\section*{Electron--electron scattering rate at infrared frequencies}

\subsection*{Problem}

A one-band model metal stands in for the layered oxide Sr$_2$RuO$_4$ at temperatures below 40 K. Energies $\varepsilon$ are measured from the chemical potential, fields vary as $e^{-i\omega t}$, and $\Sigma$ is the retarded self-energy. At the energies that contribute below, $\Sigma$ is independent of momentum and has the Fermi-liquid form
\begin{equation}
\Sigma(\varepsilon)=\left(1-\frac1Z\right)\varepsilon-iC\left[\varepsilon^2+(\pi k_BT)^2\right].
\label{sigma}
\end{equation}

\textbf{Data.} The temperature is $T=20$ K and the photon energy is $\hbar\omega=20$ meV. The model parameters are assumed: $C=4\ \text{eV}^{-1}$ and quasiparticle weight $Z=0.25$.

\textbf{Premises.} Umklapp collisions pass crystal momentum to the lattice, so that electron--electron scattering can relax the current. The irreducible particle--hole vertex is independent of momentum. The crystal has inversion symmetry, and its transport function (the sum of $v_x^2$ over states at a given band energy) is constant over the energies that matter.

\begin{enumerate}
\item[(a)] Derive the optical scattering rate $1/\tau(\omega,T)$ for $Z\hbar/\tau\ll\hbar\omega$ and evaluate it.
\item[(b)] Find the photon energy at which the thermal and photon terms are equal.
\item[(c)] Find the rate in a Galilean-invariant single band.
\end{enumerate}

The rate is defined by $1/\tau=\operatorname{Im}M$, where
\begin{equation}
\sigma(\omega)=\frac{i\varepsilon_0\omega_p^2}{\omega+M(\omega)}
\label{memory}
\end{equation}
and $\omega_p$ is the band plasma frequency.

\subsection*{Solution}

\subsubsection*{Step 1: from the self-energy to the conductivity}

\textbf{Stop and predict.} Does a momentum-independent vertex add corrections to the current response?

It adds none. Each correction contains a momentum sum of the velocity, which is odd in $\mathbf k$, times two Green functions, which are even. The sum vanishes, and the Kubo formula reduces to a product of two spectral functions $A$:
\begin{equation}
\operatorname{Re}\sigma=\frac{\pi\varepsilon_0\omega_p^2}{\omega}
\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)]
\int d\xi\,A(\xi,\varepsilon)A(\xi,\varepsilon+\hbar\omega).
\end{equation}
Here $f$ is the Fermi function and $\xi$ the band energy. Each $A$ is a Lorentzian in $\xi$, so the inner integral is
\begin{equation}
\int d\xi\,A(\xi,\varepsilon)A(\xi,\varepsilon+\hbar\omega)=\frac1\pi\operatorname{Re}\frac{i}{\hbar\omega+\Sigma^*(\varepsilon)-\Sigma(\varepsilon+\hbar\omega)}.
\end{equation}
The corresponding causal response is
\begin{equation}
\sigma(\omega)=\frac{i\varepsilon_0\omega_p^2}{\omega}
\int d\varepsilon\,\frac{f(\varepsilon)-f(\varepsilon+\hbar\omega)}{\hbar\omega+\Sigma^*(\varepsilon)-\Sigma(\varepsilon+\hbar\omega)}.
\label{kubo}
\end{equation}

\subsubsection*{Step 2: from the conductivity to a rate}

Inserting Eq.~(\ref{sigma}) turns the denominator into $\hbar\omega/Z+i\Gamma$, with
\begin{equation}
\Gamma(\varepsilon)=C\left[\varepsilon^2+(\varepsilon+\hbar\omega)^2+2(\pi k_BT)^2\right].
\label{gamma}
\end{equation}
The two squares belong to the hole left at $\varepsilon$ and the electron raised to $\varepsilon+\hbar\omega$. Define the average
\begin{equation}
\langle X\rangle=\frac1{\hbar\omega}\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,X(\varepsilon),
\qquad \langle1\rangle=1.
\end{equation}
Comparing Eqs.~(\ref{memory}) and (\ref{kubo}) gives
\begin{equation}
\hbar\omega+\hbar M=\hbar\omega\left\langle\frac{\hbar\omega}{\hbar\omega/Z+i\Gamma}\right\rangle^{-1}.
\label{full}
\end{equation}

\textbf{Stop and predict.} To first order in $\Gamma$, does $Z$ survive in the imaginary part?

The average is $Z-iZ^2\langle\Gamma\rangle/\hbar\omega$ to this order. Its inverse is $1/Z+i\langle\Gamma\rangle/\hbar\omega$, so $Z$ cancels from the imaginary part:
\begin{equation}
\frac{\hbar}{\tau}=\langle\Gamma\rangle .
\label{average}
\end{equation}

\subsubsection*{Step 3: the thermal average}

Measure energy from the midpoint of the transition, $x=\varepsilon+\hbar\omega/2$. Then
\begin{equation}
\varepsilon^2+(\varepsilon+\hbar\omega)^2=2x^2+\tfrac12(\hbar\omega)^2 .
\end{equation}
What remains is $\langle x^2\rangle$. The difference of Fermi functions can be written as
\begin{equation}
f(x-\tfrac12\hbar\omega)-f(x+\tfrac12\hbar\omega)=\int_{-\hbar\omega/2}^{\hbar\omega/2}ds\,[-f'(x+s)].
\end{equation}

\textbf{Stop and predict.} The weight is a box of width $\hbar\omega$ smeared by $-f'$. How do their variances combine?

With $y=x+s$, the square is $x^2=y^2-2ys+s^2$. The cross term vanishes because both weights are even, and the variances add:
\begin{equation}
\langle x^2\rangle=\int dy\,y^2[-f'(y)]+\frac1{\hbar\omega}\int_{-\hbar\omega/2}^{\hbar\omega/2}s^2\,ds
=\frac{(\pi k_BT)^2}{3}+\frac{(\hbar\omega)^2}{12}.
\end{equation}
Insert this into Eq.~(\ref{average}):
\begin{align}
\frac{\hbar}{\tau}
&=C\left[\left(\tfrac16+\tfrac12\right)(\hbar\omega)^2+\left(\tfrac23+2\right)(\pi k_BT)^2\right],\nonumber\\
\frac{\hbar}{\tau(\omega,T)}
&=\frac{2C}{3}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right].
\label{gurzhi}
\end{align}
This is the Gurzhi law. The self-energy contains $\pi k_BT$, whereas the optical rate contains $2\pi k_BT$: the average gives the thermal term a coefficient $8/3$ and the photon term a coefficient $2/3$, and the square root of their ratio is 2.

\subsubsection*{Step 4: numbers for part (a)}

\textbf{Stop and predict.} Which term is larger at the given temperature and photon energy?

The thermal energy is $k_BT=1.72$ meV, hence $2\pi k_BT=10.8$ meV. This is smaller than $\hbar\omega$, so the photon term is larger. The squares are
\begin{align}
(\hbar\omega)^2&=400\ \text{meV}^2,\\
(2\pi k_BT)^2&=117\ \text{meV}^2.
\end{align}
With $2C/3=2.67\ \text{eV}^{-1}$ and $1\ \text{eV}=10^3\ \text{meV}$,
\begin{equation}
\frac{\hbar}{\tau}=\frac{2.67}{10^3\ \text{meV}}
\left(400+117\right)\text{meV}^2
=1.38\ \text{meV}.
\end{equation}
Dividing $\hbar$ by this energy gives $\tau=477$ fs.

The expansion parameter is $Z\hbar/(\tau\hbar\omega)=0.0172$. Evaluating Eq.~(\ref{full}) without expansion changes the model's rate by less than one part in a thousand.

\subsubsection*{Step 5: equal contributions, part (b)}

The two terms in Eq.~(\ref{gurzhi}) are equal when
\begin{equation}
\hbar\omega=2\pi k_BT=10.8\ \text{meV}.
\end{equation}

Compare the photon term of Eq.~(\ref{gurzhi}) with the thermal term, plotted together with their sum as functions of photon energy at $T=20$ K and $C=4\ \text{eV}^{-1}$. The thermal term is constant and is the larger one to the left of the marked energy; the photon term grows quadratically and is the larger one to the right.

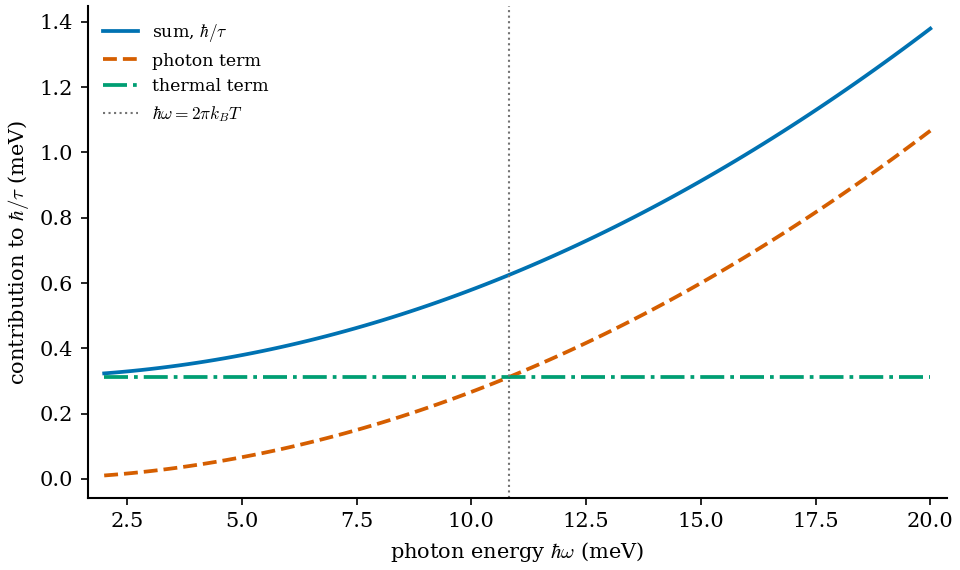

\textbf{Stop and predict.} Now halve both the original photon energy and the temperature. What happens to the rate?

Both terms are quadratic, so the rate falls to one quarter: $\hbar/\tau=0.345$ meV.

\subsubsection*{Step 6: the Galilean-invariant band, part (c)}

\textbf{Stop and predict.} Remove the lattice and give every electron the same mass $m$. Does a finite $C$ still imply a finite optical rate?

It does not. With electron charge $-e$, the total current is $\mathbf J=-(e/m)\mathbf P$, where $\mathbf P$ is the total momentum. An interaction that depends on the separations of the electrons commutes with $\mathbf P$, so collisions leave $\mathbf J$ unchanged. In a uniform field, electrons of density $n$ respond as
\begin{equation}
\sigma(\omega)=\frac{ine^2}{m\omega}\quad(\omega\ne0),
\qquad M=0,\qquad \frac1\tau=0 .
\end{equation}

The premises behind Eq.~(\ref{gurzhi}) fail here: there is no umklapp, and the vertex must depend on momentum to enforce conservation. Collisions between bands of unequal masses $m_1$ and $m_2$ offer another way to change the current. If momentum $\mathbf q$ passes from band 2 to band 1, then
\begin{equation}
\Delta\mathbf J=-e\,\mathbf q\left(\frac1{m_1}-\frac1{m_2}\right),
\end{equation}
which is nonzero for $\mathbf q\ne0$ although $\mathbf P$ is conserved.